Suppose that two samples of a silica glass differ by 10 cm⁻¹ at the top of their vibrational spectrum. Two explanations are proposed: the Si–O–Si angle $\theta$ is wider in the sample with the higher edge, or its Si–O bonds are stiffer. A model with central Si–O springs of constant $\alpha$ and one common angle shows which second frequency to measure. Its bands are bounded by $\omega_1$ and $\omega_3$ below the gap, and by $\omega_2$ and $\omega_4$ above it. In the figure, each change has been chosen to raise $\omega_4$ by the same 10 cm⁻¹.

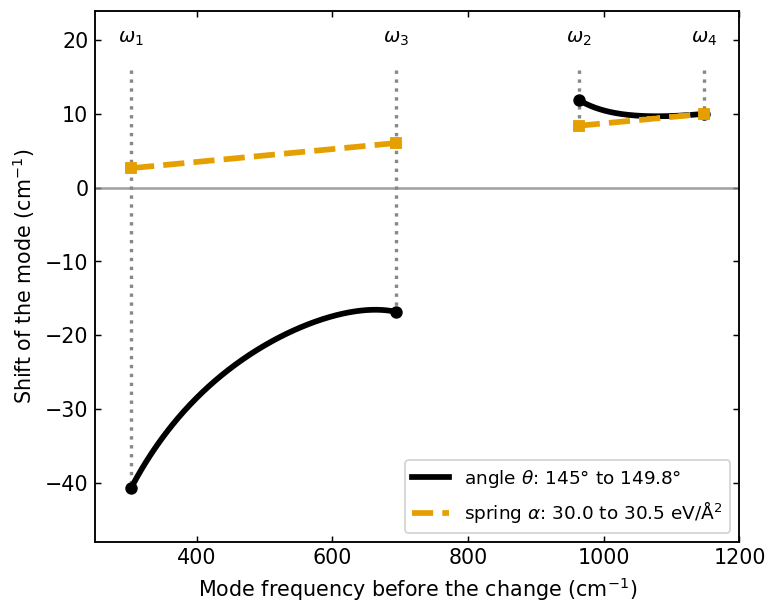

The markers coincide at $\omega_4$ by construction. Moving left through the upper band separates them only slightly: at $\omega_2$ they are about 3.5 cm⁻¹ apart. Across the gap, the two explanations differ in sign.

The reason lies in the direction in which the oxygens move. In the upper-band edge modes they move along the Si–Si line, and opening the angle turns the bonds towards that motion, so each displacement stretches them more. At $\omega_1$ and $\omega_3$ the oxygens move along the bisector of the angle, and the same opening makes the springs less effective. A stiffer spring makes no such distinction. It multiplies every frequency by one factor, which is why both dashed segments lie on a single straight line that would pass through the origin.

The second frequency should therefore come from the lower band. The edge $\omega_1$ has the largest separation, but in a finite connected periodic network only one mode sits exactly there. At $\omega_3$ there is at least one mode per silicon atom, so this edge offers a strong feature to follow.

Read the two shifts at $\omega_3$, calling the black one $A$ and the orange one $S$. If a fraction $x$ of the rise at $\omega_4$ comes from the angle and the rest from the spring, then for changes this small

$$\Delta\omega_3\approx xA+(1-x)S,\qquad x\approx\frac{S-\Delta\omega_3}{S-A}.$$

One outcome deserves attention before the measurement is made. If $\omega_3$ does not move at all, your readings give $x=S/(S-A)\approx\tfrac14$. An unmoved lower feature would then mean that the angle had opened and the bonds had stiffened, with their effects cancelling at $\omega_3$. It would not support the spring explanation alone, which requires the feature to rise.

The same formula sets the precision needed. Take the shift at $\omega_4$ as exactly known, and let the second shift be uncertain by 2 cm⁻¹. Measured at $\omega_2$, it leaves $x$ uncertain by $2/3.5\approx0.6$, which decides almost nothing. At $\omega_3$ the separation $S-A$ is more than six times as large, and the uncertainty in $x$ falls below 0.1.

For real silica, the scale of this test must be recalculated. The model omits angle-bending and Coulomb forces, and its round parameters are not fitted to the glass, whose main features lie near 440, 800 and 1060 to 1200 cm⁻¹. Real angles also vary, and the widest ones limit the top edge, so a broader spread could raise it with the mean angle and the stiffness unchanged. This third unknown calls for a third shift. The plan thus has two parts:

1. **Calculate the responses.** In a glass network with the omitted forces restored, change the mean angle, the width of the angle distribution and the Si–O stiffness separately. For each change, record the shifts of the top edge and of the features near 800 and 440 cm⁻¹. The 800 cm⁻¹ feature is the candidate counterpart of $\omega_3$.
2. **Measure the shifts.** Obtain the vibrational density of states of both samples, for instance by inelastic neutron scattering, and determine the same three shifts under identical conditions.

The calculation comes first because it can veto the experiment. If no calculated response can be imitated, within the experimental uncertainty, by a combination of the other two, the three shifts can apportion the change among mean angle, spread and stiffness. Otherwise, another feature must be found before the spectra can decide.